\section*{Column tilt from the angular dependence of film density}

Equal discs arrive along parallel straight lines and stick where they first touch the deposit. The beam makes an angle $\alpha=50^\circ$ with the substrate normal. This page treats the deposit on a coarse-grained scale, as a continuous film with a packing density, and derives the column tilt from that density. A model with two angular modes then gives the same tilt from an explicit moving surface. All densities below belong to assumed laws or to made-up readings, as stated.

\subsection*{Conventions and premises}

The $x$ axis lies along the substrate and $z$ along its outward normal. The unit vector towards the source is
\begin{equation}
\mathbf s=(\sin\alpha,\cos\alpha),\qquad 0\le\alpha<\pi/2 .
\end{equation}
The surface is $z=h(x)$, with slope $p=\partial h/\partial x=\tan\theta$ and outward normal $\mathbf n=(-\sin\theta,\cos\theta)$. Since $\mathbf n\cdot\mathbf s=\cos(\alpha+\theta)$, the local incidence angle is
\begin{equation}
a=\alpha+\theta .
\end{equation}
The column tilt $\beta$ is measured from the substrate normal and is positive towards the source. Angles are in radians inside derivatives.

There are three premises:
\begin{enumerate}
\item The packing density $\rho$ is a smooth positive function of the local angle $a$ alone, for $|a|<\pi/2$.
\item Every arriving disc sticks, and every surface element considered is lit by the beam.
\item A column axis follows a characteristic of the growth law, that is, the path along which the surface slope is constant.
\end{enumerate}

Let $J$ be the disc area that arrives per unit time and per unit length perpendicular to the beam. Write $\rho_0=\rho(0)$ and $r(a)=\rho(a)/\rho_0$. The dose is expressed as a length,
\begin{equation}
L=\frac{Jt}{\rho_0},
\end{equation}
which is the thickness that the same exposure would give at normal incidence. It serves as the clock.

\subsection*{The general statement}

A surface element of unit length collects the disc area $J\cos a$ per unit time and stores it at density $\rho(a)$. Its advance along its own normal, per unit of $L$, is therefore
\begin{equation}
u(a)=\frac{\cos a}{r(a)} .
\end{equation}
The vertical advance at fixed $x$ is larger by the factor $1/\cos\theta=\sqrt{1+p^2}$:
\begin{equation}
\frac{\partial h}{\partial L}=H(p),\qquad
H(p)=\sqrt{1+p^2}\;u(\alpha+\arctan p).
\end{equation}
Differentiation with respect to $x$ gives $\partial p/\partial L=H'(p)\,\partial p/\partial x$. Hence $p$ stays constant along a path with
\begin{equation}
\frac{dx}{dL}=-H'(p),\qquad
\frac{dh}{dL}=H(p)-pH'(p).
\end{equation}
On a surface that is flat on average the column axis has $p=0$. There $H(0)=u(\alpha)$ and $H'(0)=u'(\alpha)$, because $\sqrt{1+p^2}$ has zero slope at $p=0$. The tilt follows:
\begin{equation}
\tan\beta=\frac{dx}{dh}=-\frac{u'(\alpha)}{u(\alpha)}
=\tan\alpha+\frac{d\ln\rho}{d\alpha}.
\end{equation}
The constant $\rho_0$ drops out of the logarithmic derivative. If the density is independent of angle, the columns point at the source. A density that falls with angle turns them towards the substrate normal.

The same path describes a weak surface pattern. Put $h=u(\alpha)L+g(x,L)$ with a small slope of $g$. To first order, $\partial g/\partial L=u'(\alpha)\,\partial g/\partial x$, so the pattern keeps its shape and moves sideways at the rate $-u'(\alpha)$ while the film rises at the rate $u(\alpha)$.

\subsection*{Two angular modes}

Take a growth rate made of a constant and a cosine, with an assumed weight $w$ between 0 and 1:
\begin{equation}
u(a)=1-w+w\cos a,\qquad
r(a)=\frac{\cos a}{1-w+w\cos a}.
\end{equation}
The general statement gives
\begin{equation}
\tan\beta=\frac{w\sin\alpha}{1-w+w\cos\alpha}.
\end{equation}
The constant mode alone ($w=0$) gives $\beta=0$, and the cosine mode alone ($w=1$) gives $\beta=\alpha$. Equal weights, $w=1/2$, give
\begin{equation}
r(a)=\frac{2\cos a}{1+\cos a},\qquad
\tan\beta=\frac{\sin\alpha}{1+\cos\alpha}=\tan\frac{\alpha}{2},
\qquad \beta=\frac{\alpha}{2}.
\end{equation}
Neither mode alone yields the half-angle at oblique incidence, so within this pair of modes both are needed.

The tilt formula of the two-mode family is plotted against the beam angle $\alpha$, with the weight $w$ held fixed along each curve. At every oblique angle a larger cosine weight turns the columns further towards the source. Equal weights give the straight line $\beta=\alpha/2$, while the curve for $w=3/4$ bends upwards and the one for $w=1/4$ bends downwards.

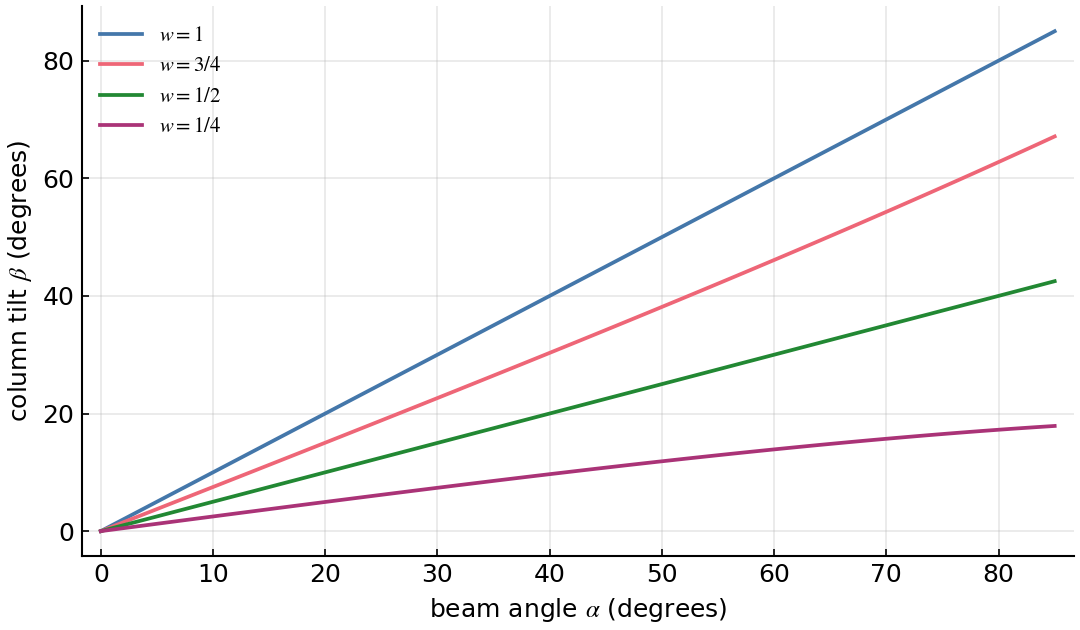

At $\alpha=50^\circ$ the family gives:

\begin{center}
\begin{tabular}{ccc}
$w$ & $r(\alpha)$ & $\beta$ (degrees)\\
\hline
$1/4$ & 0.706 & 11.9\\
$1/2$ & 0.783 & 25\\
$3/4$ & 0.878 & 38.1
\end{tabular}
\end{center}

For $w=1/2$ the two terms of the general statement are $\tan\alpha=1.19$ and $d\ln\rho/d\alpha=-0.725$. Their sum is 0.466, the tangent of $25^\circ$.

The converse also holds. Suppose that $\beta=\alpha/2$ at every angle from zero up to some limit below $\pi/2$. Then $-u'/u=\tan(a/2)$ with $u(0)=1$, and integration gives
\begin{equation}
u(a)=\cos^2\frac a2=\frac{1+\cos a}{2}.
\end{equation}
This is the equal-weight growth rate, so the half-angle rule fixes the density law up to the factor $\rho_0$.

\subsection*{An exact moving surface: one circular cap}

The two modes have a direct geometrical meaning. Let the top of a column be a circular arc with centre $\mathbf C$ and radius $R$. Its points are $\mathbf X=\mathbf C+R\,\mathbf n$. Choose
\begin{equation}
\mathbf C(L)=wL\,\mathbf s,\qquad R(L)=R_0+(1-w)L .
\end{equation}
A point with fixed normal $\mathbf n$ then moves at the rate
\begin{equation}
\frac{d\mathbf X}{dL}=w\,\mathbf s+(1-w)\,\mathbf n .
\end{equation}
Its component along $\mathbf n$ is $w\cos a+1-w=u(a)$, as the growth law demands. The arc is thus an exact solution at finite slope: the cosine mode carries it towards the source, and the constant mode enlarges it. A fixed normal means a fixed slope, so these straight paths are the characteristics.

For $w=1/2$ the velocity is $(\mathbf s+\mathbf n)/2$. The sum of two unit vectors bisects the angle between them, so each surface element moves at an angle $a/2$ from its own normal. This is the half-angle rule without any derivative of the density.

Let the arc start with an assumed radius $R_0$ of 20 disc diameters and receive a dose $L$ of 100 disc diameters. Its highest point has $\mathbf n=(0,1)$ and is displaced by
\begin{equation}
\Delta x=\frac L2\sin\alpha,\qquad
\Delta z=\frac L2(1+\cos\alpha).
\end{equation}
The values are 38.3 and 82.1 disc diameters. The line between the first and last positions of the top leans by $25^\circ$, in agreement with the general statement.

The other elements of the cap form a fan. The normal lies at the angle $-\theta$ from the $z$ axis and the source at $\alpha$, both counted towards the source. The path of an element therefore leans by
\begin{equation}
\beta(\theta)=\frac{\alpha-\theta}{2}.
\end{equation}

\begin{center}
\begin{tabular}{ccc}
$\theta$ (degrees) & local $a$ (degrees) & path angle $\beta(\theta)$ (degrees)\\
\hline
-20.0 & 30.0 & 35.0\\
0 & 50.0 & 25.0\\
20.0 & 70.0 & 15.0
\end{tabular}
\end{center}

An arc whose surface angles run from $-\theta_0$ to $\theta_0$ fans out over a total angle $\theta_0$. The half-angle $\alpha/2$ is the direction of its top, which is the element with the average surface orientation.

\subsection*{Getting the slope from separate runs}

A set of simulations gives densities at separate angles, so the derivative becomes a difference. For runs at $\alpha\pm\delta$,
\begin{equation}
T_\rho=\tan\alpha+\frac{1}{2\delta}\ln\frac{r(\alpha+\delta)}{r(\alpha-\delta)} .
\end{equation}
The film thickness at equal dose is $u(\alpha)L$ for a film that is flat on average. The form $\tan\beta=-u'/u$ therefore suggests a second estimate,
\begin{equation}
T_u=-\frac{1}{2\delta}\ln\frac{u(\alpha+\delta)}{u(\alpha-\delta)} .
\end{equation}
Because $r=\cos a/u$, the two are related by
\begin{equation}
T_\rho-T_u=\tan\alpha+\frac{1}{2\delta}\ln\frac{\cos(\alpha+\delta)}{\cos(\alpha-\delta)} .
\end{equation}
This difference contains no information about the film. It is the error of replacing the derivative of $\ln\cos\alpha$ by a difference.

With the equal-weight density and $\delta=5^\circ$, the density estimate gives $\beta=24.67^\circ$ and the thickness estimate gives $25.02^\circ$. The model's value is $25.00^\circ$. In this case the thickness estimate is the closer one.

\subsection*{Two problems with answers}

\textbf{1. Tilt from one density ratio.} Made-up readings of the packing density are 0.40 at normal incidence and 0.31 at $50^\circ$. Find $w$ and $\beta$ in the two-mode family.

\emph{Answer.} The readings give $r=0.775$ and $u=\cos\alpha/r=0.829$. Solving $u=1-w+w\cos\alpha$ for $w$ and inserting it in the tilt formula gives
\begin{equation}
w=\frac{1-u}{1-\cos\alpha},\qquad
\tan\beta=\left(\frac1u-1\right)\cot\frac\alpha2 .
\end{equation}
Hence $w=0.478$ and $\beta=23.8^\circ$. One ratio suffices here because the family has one free parameter. The general statement needs the slope of $\ln\rho$.

\textbf{2. Similar density, different tilt.} Which density law gives $\tan\beta=\tfrac12\tan\alpha$?

\emph{Answer.} The general statement requires $d\ln r/d\alpha=-\tfrac12\tan\alpha$. With $r(0)=1$ this integrates to
\begin{equation}
r(\alpha)=\sqrt{\cos\alpha}.
\end{equation}
At $50^\circ$ this density is 0.802, against 0.783 for equal weights, a relative difference of 2.5 percent. The tilts are $30.8^\circ$ and $25^\circ$. The tilt is set by how the density changes with angle, and a density at a single angle does not determine it unless a family of laws is assumed.